Refractive-index change on bleaching from the Kramers-Kronig relation

1. The quantities and the result

A photoresist film is compared in two states: unexposed (subscript u) and fully exposed (subscript e). Each state has a refractive index n and an absorption coefficient α, both functions of the vacuum wavelength l. The absorption coefficient is defined with the natural exponential: in a single pass through a thickness z the intensity falls by the factor exp(−αz). Absorbance data taken to base 10 must therefore be multiplied by ln 10 before they are divided by the thickness. Each state is referred to its own film thickness.

The bleachable absorption coefficient is the difference

A(l) = α_u(l) − α_e(l),  (1)

and the index difference at the wavelength L is

Δn(L) = n_u(L) − n_e(L).  (2)

A is positive where exposure removes absorption and negative where the photoproduct absorbs more than the starting film. The result to be derived is

Δn(L) = [1/(2π²)] PV∫ A(l) / [1 − (l/L)²] dl,  (3)

where PV denotes the Cauchy principal value at l = L, and the integral runs over the measured spectrum, l₁ ≤ l ≤ l₂. A has the dimension 1/length and dl that of length, so the right side is a pure number.

2. Premises

P1. In each state the film is homogeneous, isotropic and non-magnetic. Its response to light is linear, causal and unchanged during the measurement. With fields varying as exp(−iωt), its relative permittivity is

ε(ω) = 1 + ∫₀^∞ χ(t) exp(iωt) dt,  (4)

with χ(t) real and absolutely integrable.

P2. The film is passive: Im ε(ω) ≥ 0 for real ω > 0. For no real ω does ε(ω) lie on the half-line of real numbers from −∞ to 0, with 0 included.

P3. A(l) = 0 outside the measured interval. Inside it A is bounded and continuous, and it is differentiable at l = L.

P3 expresses the condition that changes of density and composition do not alter the absorption outside the measured spectrum. Such changes need no separate term in equation (3). The derivation uses the whole difference between the two states, so whatever changes the index does so through A at some wavelength. What P3 excludes is a change of absorption at a wavelength that was not measured.

3. Analyticity of the complex index

The Kramers-Kronig argument is needed for the complex index N = n + iκ, where N² = ε. It must first be shown that the square root is analytic for Im ω > 0.

In equation (4) the factor exp(iωt) has modulus exp(−t Im ω) ≤ 1 for t ≥ 0 and Im ω ≥ 0. The integral therefore converges in the closed upper half-plane. It is analytic in the interior and continuous up to the real axis. By the Riemann-Lebesgue lemma, ε → 1 as |ω| → ∞ in this half-plane. Since χ is real,

ε(−ω*) = ε(ω)*,  (5)

where the star denotes the complex conjugate. On the positive imaginary axis −ω* = ω, so ε is real there.

Write ω = x + iy and ε = p + iq, and consider the quadrant x > 0, y > 0. The function q is harmonic in it. On the boundary q ≥ 0 along the positive real axis, by P2, and q = 0 along the imaginary axis. At infinity q → 0. The minimum principle gives q ≥ 0 throughout the quadrant, with q > 0 in the interior unless q vanishes identically. In the latter case ε is constant and equals 1. Hence ε meets no negative real number and no zero inside the quadrant.

On the imaginary axis q = 0, while q ≥ 0 immediately to its right, so ∂q/∂x ≥ 0 there. The Cauchy-Riemann equation ∂p/∂y = −∂q/∂x then shows that p does not increase with y. Since p → 1 as y → ∞, it follows that p ≥ 1 on the whole positive imaginary axis. Equation (5) carries the result for the first quadrant over to the second.

Thus ε avoids the cut of the principal square root in the upper half-plane and, by P2, on the real axis. The function N = √ε is analytic for Im ω > 0, continuous up to the real axis, and tends to 1 at infinity. It inherits the symmetry N(−ω*) = N(ω)*. For ω > 0 the principal root has n > 0 and κ ≥ 0, which describes a wave that does not grow as it advances.

4. The dispersion relation for the difference

Define

D(ω) = N_u(ω) − N_e(ω).  (6)

D is analytic for Im ω > 0, continuous up to the real axis, and tends to 0 at infinity. For real ω the symmetry gives D(−ω) = D(ω)*, so Re D is even and Im D is odd.

Fix a real ω > 0 and integrate D(ω′)/(ω′ − ω) around a closed contour. The contour follows the real axis from −S to S, passes above the point ω on a small semicircle of radius ρ, and returns on a large semicircle of radius S in the upper half-plane. No singularity lies inside, so Cauchy's theorem makes the total zero.

On the large semicircle |ω′ − ω| ≥ S − ω. Its contribution has modulus at most πS max|D|/(S − ω), which tends to 0 because max|D| does.

On the small semicircle ω′ = ω + ρ exp(iθ), with θ running from π to 0. As ρ → 0 the continuity of D gives

∫ D(ω′)/(ω′ − ω) dω′ → D(ω) ∫_π^0 i dθ = −iπ D(ω).  (7)

The remaining straight parts become a principal value. Therefore

PV∫_{−∞}^{∞} D(ω′)/(ω′ − ω) dω′ = iπ D(ω),  (8)

where the limits at infinity are approached symmetrically. Division by iπ and taking the real part yield

Δn(ω) = (1/π) PV∫_{−∞}^{∞} Im D(ω′)/(ω′ − ω) dω′.  (9)

The negative frequencies are now folded onto the positive ones. Put ω′ = −u in the negative half and use Im D(−u) = −Im D(u):

∫_{−∞}^{0} Im D(ω′)/(ω′ − ω) dω′ = ∫₀^∞ Im D(u)/(u + ω) du.  (10)

Since 1/(u − ω) + 1/(u + ω) = 2u/(u² − ω²), equation (9) becomes

Δn(ω) = (2/π) PV∫₀^∞ u Im D(u)/(u² − ω²) du.  (11)

5. From extinction to absorption

A plane wave in the film has amplitude proportional to exp(iωNz/c). Its intensity is proportional to the squared modulus, exp(−2ωκz/c). Comparison with the definition exp(−αz) gives

α(ω) = 2ωκ(ω)/c.  (12)

Subtracting the two states gives u Im D(u) = cA/2, with A taken at the wavelength that belongs to u. Equation (11) then reads

Δn(ω) = (c/π) PV∫₀^∞ A/(u² − ω²) du.  (13)

The factor u in equation (11) has been absorbed into the absorption coefficient.

6. From frequency to wavelength

Set u = 2πc/l and ω = 2πc/L. Then du = −(2πc/l²) dl, and the minus sign is removed by exchanging the limits. The denominator is

u² − ω² = (2πc)² (1/l² − 1/L²) = (2πc/l)² [1 − (l/L)²].  (14)

The factors combine as

(c/π) × (2πc/l²) / {(2πc/l)² [1 − (l/L)²]} = 1 / {2π² [1 − (l/L)²]}.  (15)

The factor 1/l² from the differential has cancelled the one from the denominator, so no power of l remains in front of A.

One point about the principal value must be checked. A symmetric cut L − δ < l < L + δ maps to a frequency cut that is not symmetric. Its lower edge lies at the distance ωδ/(L + δ) below ω, and its upper edge at ωδ/(L − δ) above ω. Compared with a symmetric cut of half-width ωδ/(L + δ), a strip above ω is missing. In this strip the integrand has the form g(u)/(u − ω), with g bounded by some constant G. The missing contribution has modulus at most

G ln[(L + δ)/(L − δ)],  (16)

which tends to 0 with δ. The two principal values are equal, and

Δn(L) = [1/(2π²)] PV∫₀^∞ A(l)/[1 − (l/L)²] dl.  (17)

By P3 the integrand vanishes outside l₁ ≤ l ≤ l₂. This proves equation (3).

7. What the unmeasured spectrum could add

Equation (17) also tells how P3 enters quantitatively. Suppose that P3 is relaxed and that A differs from zero outside the measured interval, with l₁ < L < l₂. The integral over the measured interval then misses the amount

r = [1/(2π²)] {∫₀^{l₁} + ∫_{l₂}^∞} A(l)/[1 − (l/L)²] dl.  (18)

For l < l₁ the factor 1/[1 − (l/L)²] is at most 1/[1 − (l₁/L)²]. For l > l₂ its modulus is at most 1/[(l₂/L)² − 1]. Let K be the larger of these two bounds, and let S_out be the integral of |A| over all wavelengths outside the measured interval. Then

|r| ≤ K S_out/(2π²).  (19)

A tolerance on Δn thus becomes a tolerance on the integrated absorption change outside the measurement.

8. A form without a principal value, and the sign of the change

Put l = Lx in equation (17) and cut out 1 − δ < x < 1 + δ. In the part x > 1 + δ substitute x = 1/y. Since dx = −dy/y² and (1/y²)/(1 − 1/y²) = −1/(1 − y²), this part equals

−∫₀^{1/(1+δ)} A(L/y)/(1 − y²) dy.  (20)

Its upper limit exceeds 1 − δ by δ²/(1 + δ). In this short interval 1 − y² ≥ 1 − y ≥ δ/(1 + δ), so its contribution is at most δ max|A| and vanishes as δ → 0. The two parts can be joined:

Δn(L) = [L/(2π²)] ∫₀^1 [A(Lx) − A(L/x)]/(1 − x²) dx.  (21)

The numerator vanishes at x = 1, and A is differentiable at L, so the integrand stays finite there. Equation (21) compares the bleachable absorption at pairs of wavelengths whose product is L².

Three consequences follow for A ≥ 0.

• If the bleachable band lies entirely at wavelengths shorter than L, then A(L/x) = 0 and Δn ≥ 0. Bleaching lowers the index at L.

• If the band lies entirely at wavelengths longer than L, then A(Lx) = 0 and Δn ≤ 0. Bleaching raises the index at L.

• If L lies inside the band, the two sides contribute with opposite signs. The value A(L) alone does not fix Δn, since a constant A cancels in equation (21).

For L much longer than l₂, the denominator in equation (3) tends to 1 uniformly over the band. The index difference then tends to the band area divided by 2π².

9. Partial exposure

Let M be the fraction of photoactive compound that remains, and let the absorption follow the Dill form

α(l; M) = A(l) M + B(l),  (22)

with A and B independent of M. Here M = 1 is the unexposed state and M = 0 the fully exposed one, in agreement with equation (1). Assume that P1 and P2 hold for every M. The derivation can then be repeated for the states M and 0, whose absorption coefficients differ by MA(l). Equation (3) is linear in this difference, so

n(L; M) = n_e(L) + M Δn(L).  (23)

The change from the unexposed film is n(L; M) − n_u(L) = −(1 − M) Δn(L).

10. A parabolic band

To evaluate equation (3) in closed form, take a band with centre l₀, half-width w and peak value A₀:

A(l) = A₀ [1 − (l − l₀)²/w²] for a ≤ l ≤ b, and A(l) = 0 elsewhere,  (24)

where a = l₀ − w and b = l₀ + w. Define f(l) = (l − a)(b − l). Then A = A₀ f/w² inside the band. The denominator splits as

1/[1 − (l/L)²] = (L/2) [1/(L − l) + 1/(L + l)].  (25)

For the first fraction, f(l) − f(L) = (l − L)(a + b − l − L), and hence

f(l)/(L − l) = f(L)/(L − l) + l + L − a − b.  (26)

The principal value of ∫ dl/(L − l) from a to b is ln[(L − a)/(b − L)] when a < L < b. The remaining polynomial integrates to 2w(L − l₀), because b − a = 2w and a + b = 2l₀. Thus

PV∫_a^b f(l)/(L − l) dl = (L − a)(b − L) ln[(L − a)/(b − L)] + 2w(L − l₀).  (27)

For the second fraction, the same division at the point −L gives

f(l)/(L + l) = f(−L)/(L + l) + a + b + L − l,  (28)

with f(−L) = −(L + a)(L + b). Integration yields

∫_a^b f(l)/(L + l) dl = −(L + a)(L + b) ln[(L + b)/(L + a)] + 2w(L + l₀).  (29)

The sum of equations (27) and (29), multiplied by A₀L/(4π²w²), is the index difference:

Δn(L) = [A₀L/(4π²w²)] (T₁ + T₂ + T₃),  (30)

T₁ = (L − a)(b − L) ln[(L − a)/(b − L)],
T₂ = −(L + a)(L + b) ln[(L + b)/(L + a)],
T₃ = 4wL.

The band area is ∫ A dl = 4A₀w/3.

11. Numerical illustration: a model DNQ-novolac film at 365 nm

Consider a model film of diazonaphthoquinone (DNQ) in novolac, evaluated at L = 365 nm. Its bleachable absorption is represented by the parabolic band of equation (24) with three assumed parameters: centre l₀ = 380 nm, half-width w = 70 nm and peak A₀ = 1.0 µm⁻¹. The numbers below belong to this model.

The band extends from a = 310 nm to b = 450 nm, so L lies inside it. At L itself the bleachable absorption coefficient is 0.954 µm⁻¹. The three terms of equation (30) are

T₁ = -2035.1 nm²,
T₂ = -103685.0 nm²,
T₃ = 102200.0 nm².

Their sum is -3520.2 nm², and equation (30) gives

Δn = n_u − n_e = −0.00664.

The sign is negative: bleaching raises the index of the model film at this wavelength. A numerical evaluation of equation (21) for the same band gives −0.00664.

At which wavelengths does bleaching raise the index of the model film, and at which does it lower it? The plot shows Δn(L) for the parabolic band with l₀ = 380 nm, w = 70 nm and A₀ = 1.0 µm⁻¹ held fixed. The difference is negative on the short-wavelength side, where bleaching raises the index, passes through zero inside the band close to its centre, and is positive on the long-wavelength side, where bleaching lowers the index.

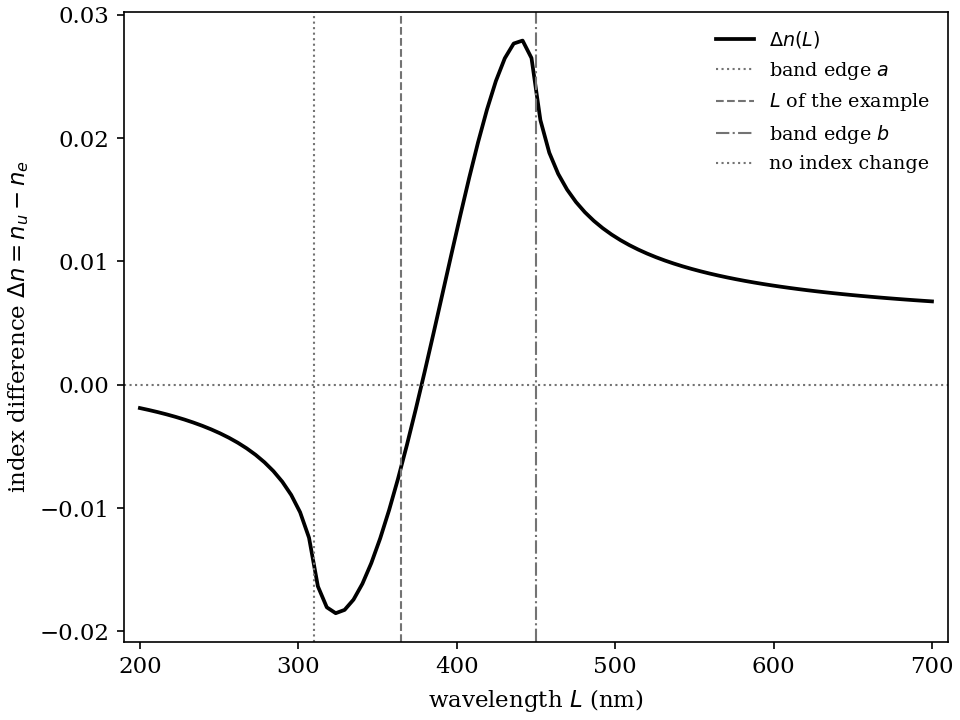

If half of the photoactive compound has reacted, M = 1/2, equation (23) gives an index change from the unexposed film of 0.00332. After full exposure, the single-pass optical path through a film of constant thickness 1 µm has changed by 6.64 nm.

The bound (19) shows what P3 demands here. With l₁ = a and l₂ = b, the short-wavelength side gives the larger factor, K = 3.59. An error of at most one tenth of |Δn| is guaranteed if S_out ≤ 2π²|Δn|/(10K) = 0.00365. This is 0.0391 of the band area, 0.0933.